Rose's method for a photoconductor with exponential band tails turns recombination into counting. Find the demarcation level $E_{dn}$, where a trapped electron's thermal emission rate equals the total capture rate for electrons and holes, and count the tail states below it as centres. Here, in a model at $T=300$ K, I replace that cut by the weight the rate equations give, $1/(1+e^{(E-E_{dn})/kT})$, and let the count run upwards in energy. The setting is $T_0$, the tail's characteristic temperature.

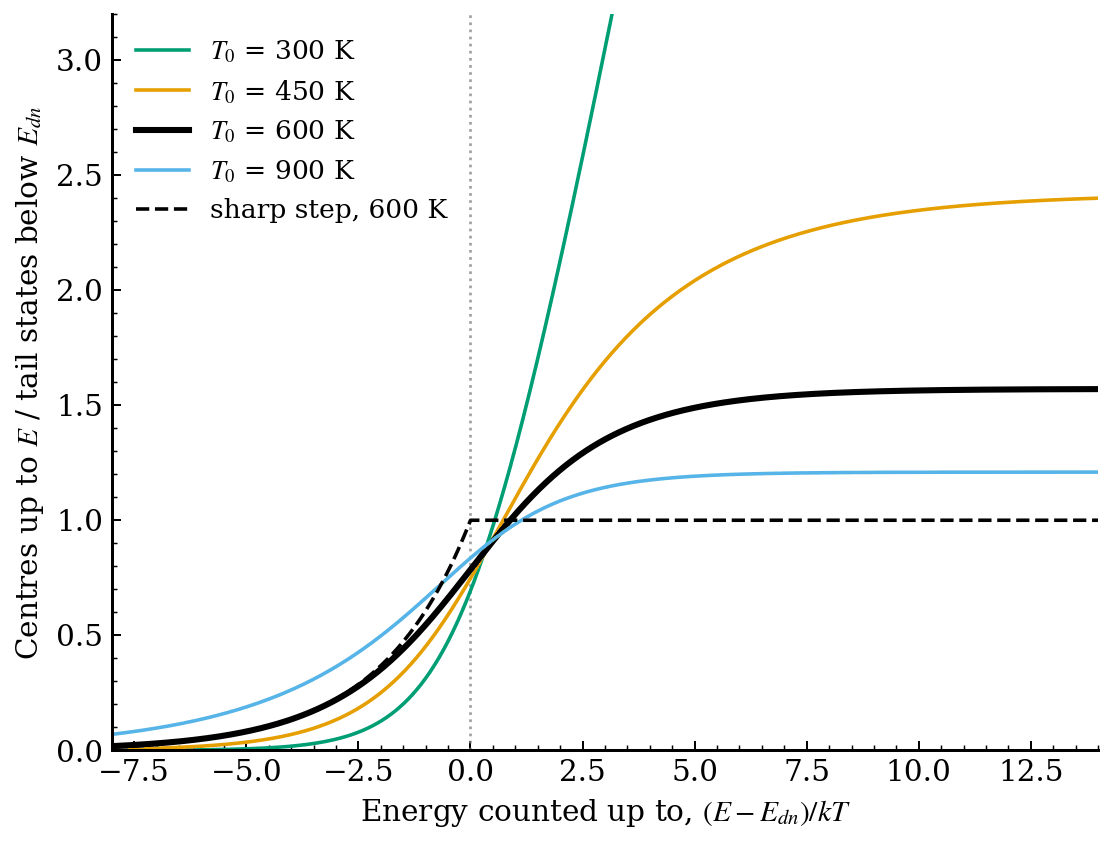

Start with the two black curves. The dashed one stops counting at the dotted line. The solid one has a lower value there, then keeps climbing. Compare its height at the dotted line with its plateau: half of the centres lie above $E_{dn}$.

The plateau height is the correction factor $S$ to Rose's count. It doesn't depend on light intensity, so the sharp cut still gives the right exponent, $n\propto G^{T_0/(T+T_0)}$, for free electron density $n$ and generation rate $G$. The prefactor does suffer. With $T_0=600$ K in both tails, $n$ comes out too large by $S^{2/3}$. Put in the height you read, and the error is about 35%.

Now turn the setting. On light blue, make the same comparison at the dotted line: most centres lie below $E_{dn}$. On orange, most lie above. Orange also settles slowly, because what is still missing decays as $e^{-(1-T/T_0)(E-E_{dn})/kT}$, an e-folding length of $3kT$ against $2kT$ for solid black. A steeper tail therefore needs more room below the band edge before the count can close.

Teal, at $T_0=T$, never closes. Follow its straight part: each further $kT$ adds one unit. Only the band edge ends the count, so an edge $18kT$ above $E_{dn}$ gives a factor of about 18. More light raises $E_{dn}$ towards that edge and shrinks the factor. Here the sharp cut loses the exact power law as well as the prefactor.